Square-root temperature law of the thermopower in variable-range hopping

Claim and conventions

I consider electrons that hop between localised states in a three-dimensional film. The model stands for amorphous silicon with a high defect density, where the states near the Fermi level EF come from defects. The claim is

S = −(k²/3e) (T0 T)^(1/2) b,  with b = d ln g/dE at E = EF.

Here k is the Boltzmann constant, e > 0 is the elementary charge, and g(E) is the density of states per volume and energy. T0 is defined by the conductivity law σ = σ0 exp[−(T0/T)^(1/4)]. I write x = E − EF for the energy of a site measured from the Fermi level.

For the sign of S, let μ be the electrochemical potential of the electrons. At zero current a temperature gradient ∇T is accompanied by a gradient ∇μ, and I define

S = (1/e) ∇μ/∇T at zero current.

With this convention S is negative when the current is carried by electrons with a mean energy above EF.

The window of energies

Both derivations need the range of site energies that take part in conduction. I obtain it from percolation.

Let a be the decay length of a localised wave function, so that its amplitude falls as exp(−r/a). The conductance of a link between sites i and j at distance r is taken as proportional to exp(−η), with

η = 2r/a + ε/kT,  ε = (|x_i| + |x_j| + |x_i − x_j|)/2.

I keep the links with η ≤ ξ and choose ξ as the smallest value at which they form a connected path through the whole film. This ξ sets the exponent of the conductivity, σ ∝ exp(−ξ).

By the triangle inequality |x_i| ≤ |x_j| + |x_i − x_j|, so ε ≥ |x_i|, and likewise ε ≥ |x_j|. A link with η ≤ ξ therefore obeys

|x_i| ≤ W, |x_j| ≤ W, r ≤ aξ/2,  with W = kTξ.

Now I measure distances in units of aξ/2 and energies in units of W. The condition η ≤ ξ becomes

r' + (|x_i'| + |x_j'| + |x_i' − x_j'|)/2 ≤ 1,

which contains no parameter. For a constant density of states g_F the one remaining parameter is the number of sites in the window per scaled volume. The connected path appears when this number reaches a fixed pure number ν:

2 g_F W (aξ/2)³ = ν.

Inserting W = kTξ gives g_F kT a³ ξ⁴/4 = ν, hence

ξ = (T0/T)^(1/4),  T0 = 4ν/(k g_F a³),

W = kTξ = k (T0 T³)^(1/4).

A slope of g does not change W to first order. If I reverse the sign of every x, the exponents η stay the same while b turns into −b. The threshold ξ is thus an even function of b, and its expansion has no linear term. Since S will turn out to be linear in b, I may use the W of a constant density.

The weighting

The percolation argument gives the edges of the window. It does not say how much each hop inside the window contributes. Here I adopt a premise, which I call uniform weighting: inside |x| < W a site contributes in proportion to the density of states and carries no further energy-dependent weight, and outside the window it contributes nothing. The two derivations put this premise in different forms, and I state each form where it enters.

First derivation: heat carried by an isothermal current

I keep the temperature uniform, apply a weak electric field along z, and ask how much heat accompanies the current. The Kelvin relation S = Π/T then turns the Peltier coefficient Π into the thermopower. It holds for linear response without a magnetic field.

Step 1. Energy moved by one hop. An electron hops from site i at z_i to site j at z_j. The sum of energy times position for the electrons, with energies counted from EF, changes by

x_j z_j − x_i z_i.

The lattice supplies the energy difference x_j − x_i. I let it do so at the midpoint of the link, so that the same sum for the lattice changes by

−(x_j − x_i)(z_i + z_j)/2.

Adding the two, I find

(1/2)(x_i + x_j)(z_j − z_i).

The hop therefore moves the heat (x_i + x_j)/2 over the distance z_j − z_i. An upward hop and a downward hop are treated alike, since the formula holds for either sign of x_j − x_i.

Step 2. Sum over links. Let I_ij be the net number of electrons per time that pass from i to j, and let V be the volume. With each link counted once, the particle flux and the heat flux are

J_N = (1/V) Σ I_ij (z_j − z_i),

J_Q = (1/V) Σ I_ij (z_j − z_i)(x_i + x_j)/2.

The electric current density is −e J_N. The Peltier coefficient is the ratio of heat flux to electric current density,

Π = J_Q/(−e J_N) = −⟨(x_i + x_j)/2⟩/e,

where the average is weighted by I_ij (z_j − z_i).

Step 3. Uniform weighting of pairs. In this derivation the premise reads: the mean of I_ij (z_j − z_i) over pairs with given energies is the same for all pairs with |x_i| < W and |x_j| < W, and it vanishes for all other pairs. The number of pairs with energies x and y is proportional to g(x) g(y). Hence

⟨(x_i + x_j)/2⟩ = ∬ [(x + y)/2] g(x) g(y) dx dy / ∬ g(x) g(y) dx dy,

with both variables running from −W to W.

Step 4. Slowly varying density. To first order in the slope, g(x) = g_F (1 + b x), and

g(x) g(y) = g_F² [1 + b (x + y)].

In the numerator the term without b is odd under the joint reversal of x and y and integrates to zero. What remains is

(b g_F²/2) ∬ (x + y)² dx dy.

The cross term 2xy integrates to zero. Each of the terms x² and y² gives (2W³/3)(2W) = 4W⁴/3. The numerator is therefore 4 b g_F² W⁴/3. The denominator is g_F² (2W)² = 4 g_F² W². The ratio is

⟨(x_i + x_j)/2⟩ = b W²/3.

Step 5. Thermopower. With Π = −bW²/(3e) and the Kelvin relation,

S = −b W²/(3eT).

Since W² = k² (T0 T³)^(1/2), division by T leaves k² (T0 T)^(1/2), and

S = −(k²/3e) (T0 T)^(1/2) b.

The midpoint in step 1 does not influence this result. If the lattice supplies its energy at z_i + θ(z_j − z_i) instead, the heat moved per distance is (1 − θ)x_j + θx_i. Under uniform weighting x_i and x_j have the same mean, so the average is again bW²/3 for every fixed θ.

Second derivation: open circuit in a temperature gradient

Now I let no current flow, impose a temperature gradient, and compute the difference of electrochemical potential that builds up. The rates of the hops do the work, and the Kelvin relation is not used.

Step 1. Balance of one link. Site i has temperature T_i and electrochemical potential μ_i, and its occupation is

f_i = 1/(exp[(E_i − μ_i)/kT_i] + 1).

The same holds for j. I label the sites so that Δ = E_j − E_i > 0. The hop from i to j absorbs a phonon of energy Δ, and the reverse hop emits one. The phonons of the link have the temperature T at its midpoint and the Bose occupation N = 1/(exp(Δ/kT) − 1). The net rate vanishes when

f_i (1 − f_j) N = f_j (1 − f_i)(N + 1).

I use f_i/(1 − f_i) = exp[−(E_i − μ_i)/kT_i] and N/(N + 1) = exp(−Δ/kT). Taking the logarithm gives

(E_j − μ_j)/T_j − (E_i − μ_i)/T_i = (E_j − E_i)/T.

Step 2. Small gradient. I set T_i = T − δT/2, T_j = T + δT/2 and δμ = μ_j − μ_i, and I write μ for the mean of μ_i and μ_j. To first order in δT and δμ the left side is

(E_j − E_i)/T − δμ/T − [(E_i + E_j)/2 − μ] δT/T².

The first term cancels against the right side, and the balance becomes

δμ = −[(E_i + E_j)/2 − μ] δT/T.

The strength of the coupling between the sites has dropped out. Strong and weak links develop the same δμ for the same energies and the same δT. The equation keeps its form when i and j are exchanged, because δμ and δT both change sign. The restriction Δ > 0 can therefore be dropped.

Step 3. A path of many links. I take the conducting path as a chain of M links in series without side branches. At open circuit the current vanishes in each link, so step 2 applies to each of them. Let x_n be the energy of site n from the local electrochemical potential, with n = 0 … M, and let δT_n be the temperature step from site n − 1 to site n. The differences add up to

μ_M − μ_0 = −(1/T) Σ [(x_(n−1) + x_n)/2] δT_n,

with n running from 1 to M. To first order in the gradient, T in the prefactor is the mean temperature of the chain.

I assume that the temperature steps are not correlated with the site energies. For a long chain the weighted mean then equals the plain mean over links,

S = −(1/eT) (1/M) Σ (x_(n−1) + x_n)/2.

The sum over links contains each inner site with the full weight and each end site with half weight. The mean is therefore

(1/M) [Σ x_n − (x_0 + x_M)/2],

where the sum now runs over all sites from 0 to M. Because |x_n| < W, the end term is smaller than W/M and vanishes for a long chain. The thermopower follows from the mean site energy alone:

S = −⟨x⟩/(eT).

Step 4. Uniform weighting of sites. In this derivation the premise reads: the energies of the sites along the chain are distributed in proportion to g(x) for |x| < W. No statement about pairs is needed.

Step 5. A density with constant logarithmic slope. Instead of a linear density I use g(x) = g_F exp(bx), for which b = d ln g/dE holds throughout the window. The two integrals are

∫ exp(bx) dx = (2/b) sinh(bW),

∫ x exp(bx) dx = (2W/b) cosh(bW) − (2/b²) sinh(bW),

both from −W to W. Their ratio is

⟨x⟩ = W coth(bW) − 1/b.

For small u = bW the expansion coth u = 1/u + u/3 − u³/45 + … gives

⟨x⟩ = (bW²/3)(1 − u²/15 + …).

A slowly varying density means |u| ≪ 1. The leading term and W² = k² (T0 T³)^(1/2) yield

S = −bW²/(3eT) = −(k²/3e) (T0 T)^(1/2) b,

in agreement with the first derivation.

Step 5 replaces the full mean site energy by its leading term, and the plot shows both in units of W against bW, with no other parameter left to fix. The two curves merge at small bW, where the square-root law holds. At bW = 1 the full expression lies 6.1 % below the leading term, and the gap widens as bW increases further.

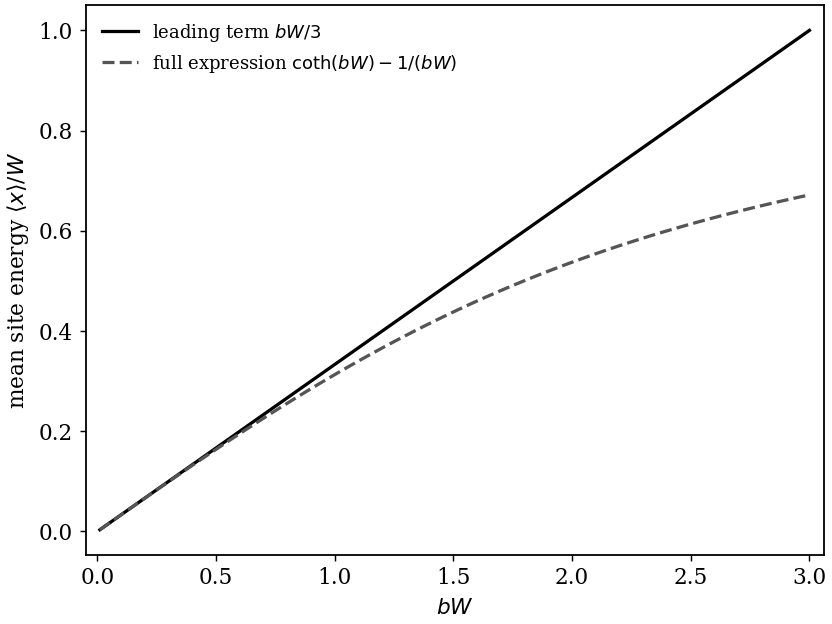

Numbers for the model film

I assume T0 = 10⁷ K and b = 1 per eV. The results below belong to this model film. For each temperature I list the half-width W, the thermopower from the square-root law, and the thermopower from the full expression W coth(bW) − 1/b with the same W.

T = 60 K: W = 0.104 eV; law −0.0606 mV/K; full expression −0.0606 mV/K.
T = 120 K: W = 0.176 eV; law −0.0857 mV/K; full expression −0.0856 mV/K.
T = 240 K: W = 0.295 eV; law −0.121 mV/K; full expression −0.121 mV/K.

From the first to the last line the temperature rises by a factor of 4, and the thermopower of the law rises by a factor of 2. The sign is negative because the assumed density of states increases with energy, which puts more sites of the window above EF than below.

The full expression is smaller in magnitude than the law, as the term −u²/15 requires. Since u² = b² k² (T0 T³)^(1/2), this relative difference grows as T^(3/2) as long as u is small. It reaches a fraction of 0.01 at u = 0.390, which corresponds to T = 348 K in the model. In this comparison W is held at k(T0 T³)^(1/4). The shift of the percolation threshold with b is also of second order and is not included.

The law can be inverted to find the slope of the density of states:

b = −3eS/[k² (T0 T)^(1/2)].

For a made-up reading of S = −0.1 mV/K at 120 K and the assumed T0, I obtain b = 1.17 per eV.

What each route assumes

Shared premises. Both routes use the window |x| < W with W = k(T0 T³)^(1/4). It rests on hopping in three dimensions, on the link exponent η, and on a density of states that is constant to lowest order. Both use linear response, phonons in equilibrium at the local temperature, and a small value of |b|W.

First route. It needs the Kelvin relation and therefore the absence of a magnetic field. It allows a branched network, because the sums over links make no reference to a single path. Its form of uniform weighting concerns pairs: the product of link current and displacement has the same mean for all pairs of energies in the window.

Second route. It needs neither the Kelvin relation nor a definition of the heat carried by a hop. In return it needs explicit rates that obey detailed balance, a path without side branches, and temperature steps uncorrelated with the site energies. Its form of uniform weighting concerns single sites along the path.

What the factor 1/3 rests on. I can test the role of the weighting by changing it. The condition η ≤ ξ also implies |x_i − x_j| ≤ W, because ε ≥ |x_i − x_j| by the triangle inequality. Suppose that I give equal weight to the pairs that satisfy this third condition as well, and zero weight to the rest. The allowed region in the plane of x and y is then a hexagon of area 3W². Over it the integral of (x + y)² is 5W⁴/2, and the mean energy becomes

⟨(x + y)/2⟩ = (b/2)(5W⁴/2)/(3W²) = 5bW²/12.

The factor 1/3 is replaced by 5/12. The second route is affected too. At b = 0 a site of energy x then has partners in an energy range of length 2W − |x|, so the site energies on the links are no longer distributed in proportion to g.

What the square root rests on. Let the weight of a pair be any function of x/W and y/W that is unchanged under exchange of x and y and under joint reversal of their signs. The same expansion in b gives ⟨(x + y)/2⟩ = c b W², where c is a pure number fixed by the weight. Hence S = −c (k²/e)(T0 T)^(1/2) b. The square root follows from W²/T, and the weighting enters through c.

What the dimension does. For hopping in d = 2 or 3 dimensions the percolation condition contains W(aξ/2)^d, so that ξ = (T0/T)^(1/(d+1)) with a T0 defined by this law. With W = kTξ and S ∝ W²/T,

S ∝ T^((d−1)/(d+1)).

For d = 3 the exponent is 1/2. For a two-dimensional channel under the same premises it is 1/3.